# Low-temperature rotational heat capacities of para-, ortho-, normal and equilibrium H₂ and of HD

## Question

I have normal H₂ at 100 K and want its rotational heat capacity. With $t=\theta/T$, where $k\theta J(J+1)$ are the rotational energies, I was given these leading forms for $t\to\infty$:

- para-H₂: $C/k \to 180\,t^2e^{-6t}$
- ortho-H₂: $C/k \to \frac{700}{3}\,t^2e^{-10t}$
- HD: $C/k \to 12\,t^2e^{-2t}$, with HD's own $\theta$
- equilibrium H₂: $C/k \to 36\,t^2e^{-2t}$

Normal H₂ is said to be the average of the para and ortho values with weights 1:3. How do these follow, can they be obtained in two independent ways, and what do they give at my temperature?

## Answer

### Levels and weights

$C$ is the rotational heat capacity per molecule at fixed volume. Take rigid rotors in the electronic and vibrational ground state, with energies $k\theta J(J+1)$ and rotational degeneracies $2J+1$.

The two protons of H₂ are identical fermions, so the molecular state changes sign when they are exchanged. Take the electronic state as $^1\Sigma_g^+$. The electronic and vibrational factors are then unchanged by the exchange, and the rotational factor gains $(-1)^J$. Hence even $J$ needs an antisymmetric nuclear spin state and odd $J$ a symmetric one. Two spins 1/2 have one antisymmetric state (the singlet) and three symmetric ones (the triplet). This gives

- para-H₂: $J=0,2,4,\dots$, spin weight 1;
- ortho-H₂: $J=1,3,5,\dots$, spin weight 3.

In equilibrium H₂ the molecules can pass between the two sets, so all $J$ belong to one system with these spin weights. In normal H₂ they cannot, and the fractions are fixed at 1/4 para and 3/4 ortho. In HD the nuclei are distinguishable, all $J$ occur, and every level has the same spin weight.

For each single system, number the levels $j=0,1,2,\dots$ by rising energy. Let $g_j$ be the full degeneracy, $r_j=g_j/g_0$, and let $a_jk\theta$ be the energy above the lowest level. The entries needed are:

| system | $a_1$ | $r_1$ | $a_2$ |
|---|---|---|---|
| para-H₂ | 6 | 5 | 20 |
| ortho-H₂ | 12 − 2 = 10 | 7/3 | 30 − 2 = 28 |
| HD | 2 | 3 | 6 |
| equilibrium H₂ | 2 | 3·3 = 9 | 6 |

In every row $a_2\ge 2a_1$. Both derivations below lead to

$$\boxed{\frac{C}{k}=r_1(a_1t)^2e^{-a_1t}\left[1+O(e^{-a_1t})\right],\qquad t\to\infty}$$

Inserting the rows gives the coefficients $5\cdot6^2$, $\frac73\cdot10^2$, $3\cdot2^2$ and $9\cdot2^2$, which are the four stated results.

### Derivation 1: the canonical partition function

A molecule in contact with a heat bath at temperature $T$ has the partition function

$$z=g_0e^{-E_0/kT}\,(1+w),\qquad w(t)=\sum_{j\ge1}r_je^{-a_jt}.$$

Its mean energy above the lowest level, in units of $k\theta$, is

$$u=-\frac{d}{dt}\ln(1+w).$$

Since $T=\theta/t$, a derivative with respect to $T$ is $-(t^2/\theta)\,d/dt$. Therefore

$$\frac Ck=-t^2\frac{du}{dt}=t^2\left[\frac{w''}{1+w}-\frac{w'^2}{(1+w)^2}\right].$$

The lowest energy $E_0$ has dropped out. This matters for ortho-H₂, whose lowest level is $J=1$.

Next, bound the higher levels. For $t\ge1$ and $j\ge2$ we have $a_j\ge a_2$, so

$$\sum_{j\ge2}r_ja_j^2e^{-a_jt}\le e^{-a_2(t-1)}\sum_{j\ge2}r_ja_j^2e^{-a_j}.$$

The last sum converges, because $a_j$ grows quadratically with $j$ while $r_j$ grows linearly up to bounded spin factors. The same argument covers $w$ and $w'$. Thus

$$w''=r_1a_1^2e^{-a_1t}+O(e^{-a_2t}),\qquad w'^2=O(e^{-2a_1t}),\qquad w=O(e^{-a_1t}).$$

With $a_2\ge2a_1$, every correction to $C/(kt^2)$ is $O(e^{-2a_1t})$. This is the boxed formula.

**Normal H₂.** With fixed numbers $N/4$ and $3N/4$, the rotational partition function is $z_p^{N/4}z_o^{3N/4}$, times factors independent of $T$. Its logarithm is a sum, and so is the heat capacity per molecule:

$$C_n=\tfrac14C_p+\tfrac34C_o.$$

For the para part, $\ln(1+w)=w-w^2/2+O(w^3)$ with $w=5e^{-6t}+O(e^{-20t})$ supplies one further term. Two derivatives give

$$\frac{C_p}{kt^2}=5\cdot6^2e^{-6t}-\frac{25}{2}\,12^2e^{-12t}+O(e^{-18t}).$$

The first correction to the ortho part is $O(e^{-20t})$. Hence

$$\frac{C_n}{kt^2}=45\,e^{-6t}+175\,e^{-10t}-450\,e^{-12t}+O(e^{-18t}).$$

The para term leads as $t\to\infty$. The ortho term comes next, ahead of the first correction to the para term.

### Derivation 2: counting states at fixed energy

This route uses neither a heat bath nor a partition function. Temperature enters through $1/T=\partial S/\partial E$.

Put $N$ independent molecules into the levels, $n_j$ of them in level $j$. The number of rotational assignments is

$$W=N!\prod_j\frac{g_j^{n_j}}{n_j!}.$$

With $p_j=n_j/N$ and Stirling's formula, the entropy per molecule in units of $k$ is

$$s=-\sum_jp_j\ln\frac{p_j}{g_j}.$$

Maximise $s$ at fixed $\sum_jp_j=1$ and fixed energy $e=\sum_ja_jp_j$, measured from the lowest level in units of $k\theta$. For every allowed variation

$$\delta s=-\sum_j\ln\frac{p_j}{g_j}\,\delta p_j=0,$$

which requires

$$\ln\frac{p_j}{g_j}=-\alpha-\tau a_j.$$

Because $s$ is concave in the $p_j$, this stationary point is the maximum. Now compare the maxima at neighbouring energies:

$$ds=\sum_j(\alpha+\tau a_j)\,dp_j=\tau\,de.$$

With $S=Nks$ and $E=Nk\theta e$ (plus a constant), $\partial S/\partial E=\tau/\theta$. So $\tau=\theta/T=t$.

Use the ratio of the two lowest populations as the variable:

$$y=\frac{p_1}{p_0}=r_1e^{-a_1t},\qquad \frac{p_j}{p_0}=r_j\left(\frac{y}{r_1}\right)^{a_j/a_1}.$$

The energy becomes a function of $y$ alone:

$$e(y)=\frac{a_1y+\sum_{j\ge2}a_jr_j(y/r_1)^{a_j/a_1}}{1+y+\sum_{j\ge2}r_j(y/r_1)^{a_j/a_1}}.$$

For $j\ge2$ the exponents satisfy $a_j/a_1\ge2$. The sums and their termwise derivatives converge uniformly for $0\le y/r_1\le1/2$, so

$$e=a_1y+O(y^2),\qquad \frac{de}{dy}=a_1+O(y).$$

From $t=-\ln(y/r_1)/a_1$ follows $dt/dy=-1/(a_1y)$. The heat capacity is then

$$\frac Ck=-t^2\frac{de}{dt}=t^2a_1y\frac{de}{dy}=(a_1t)^2y\,[1+O(y)].$$

Substituting $y=r_1e^{-a_1t}$ gives the boxed formula again.

**Normal H₂.** There are now two separate populations, and the number of assignments is the product $W_pW_o$. Each population has its own normalisation, but they share one total energy. Maximising the entropy therefore gives two constants $\alpha_p,\alpha_o$ and one common $\tau$. At that common temperature the energies add with weights 1/4 and 3/4, and so do the heat capacities.

### Why equilibrium H₂ is not such an average

Let $x_p$ and $x_o$ be the equilibrium fractions, and $u_p$ and $u_o$ the mean energies in units of $k\theta$, both measured from $J=0$. Let $z_p$ and $z_o$ be the rotational sums without spin weights. Then $x_o/x_p=3z_o/z_p$, and differentiating its logarithm gives

$$\frac{dx_o}{dt}=-x_px_o(u_o-u_p).$$

Differentiating $u=x_pu_p+x_ou_o$ yields

$$\frac{C_{eq}}{k}=x_p\frac{C_p}{k}+x_o\frac{C_o}{k}+t^2x_px_o(u_o-u_p)^2.$$

The last term is the heat taken up by conversion from para to ortho. For $t\to\infty$, $x_o\to9e^{-2t}$ and $u_o-u_p\to2$, so this term tends to $36\,t^2e^{-2t}$. It supplies the whole leading form of equilibrium H₂. Normal H₂ lacks it because its composition is fixed.

### Numbers at 100 K

Take an assumed $\theta=$ 85 K for H₂, so that $t=$ 0.850. The numbers below belong to this model.

For HD, assume the same bond length $r$. Since $\theta=\hbar^2/(2\mu r^2k)$, with $\mu$ the reduced mass,

$$\frac{\theta_{HD}}{\theta_{H_2}}=\frac{m_H+m_D}{2m_D}.$$

With masses of 1.008 amu and 2.014 amu this gives $\theta_{HD}=$ 63.8 K and $t_{HD}=$ 0.638.

The column "level sum" evaluates $t^2\,d^2\ln z/dt^2$ with all allowed levels up to $J=11$. The row for normal H₂ combines the para and ortho rows in the ratio 1:3.

| system | $r_1e^{-a_1t}$ | $C/k$, leading form | $C/k$, level sum |
|---|---|---|---|
| para-H₂ | 0.0305 | 0.793 | 0.747 |
| ortho-H₂ | 4.75 × 10⁻⁴ | 0.0343 | 0.0343 |
| normal H₂ | – | 0.224 | 0.212 |
| HD | 0.838 | 1.36 | 1.02 |
| equilibrium H₂ | 1.64 | 4.75 | 0.880 |

For normal H₂ the level sum corresponds to 1.77 J/(mol K). The para molecules, a quarter of the gas, contribute 87.9 percent of it. The averaged leading forms lie 5.4 percent above the level sum. Including the $e^{-12t}$ term from Derivation 1 changes the estimate to $C_n/k=$ 0.212, which is closer to the level sum.

For equilibrium H₂ the leading form is more than four times the level sum. The derivations expand in $r_1e^{-a_1t}$, and here that quantity exceeds 1. At this temperature the equilibrium case therefore needs the level sum, whose conversion term alone contributes 0.571 to $C_{eq}/k$.

The leading forms part from the level sums at a much lower temperature for equilibrium H₂ than for normal H₂, as the plot of $C/k$ against $T$ at fixed $\theta=$ 85 K shows. The level sum for equilibrium H₂ passes through a maximum and falls while its leading form is still rising. For normal H₂ the two curves are still close together at 100 K.

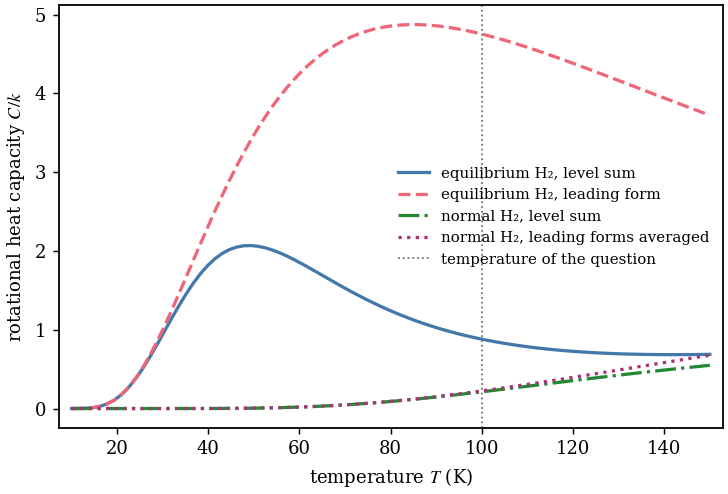

### What each route assumes

**Both routes** assume:

- rigid rotors in a single electronic and vibrational state;
- independent molecules whose rotation is uncoupled from translation;
- energies that do not depend on the nuclear spin state, apart from the selection of $J$ by symmetry;
- free conversion between para and ortho for equilibrium H₂, and none for normal H₂.

**Derivation 1** assumes a heat bath at a given $T$ and Boltzmann probabilities for the states of a molecule. It holds for a single molecule and needs no large $N$. The asymptotic step uses the convergence of the level sums and $a_2\ge2a_1$.

**Derivation 2** assumes equal probability for all states of the same total energy, and defines temperature by $1/T=\partial S/\partial E$. It needs large occupation numbers for Stirling's formula. The limits are therefore taken in order: $N\to\infty$ at fixed $t$ with finitely many levels, then all levels included, and finally $t\to\infty$. For normal H₂ it also assumes that the para and ortho molecules exchange energy, so that they share one temperature.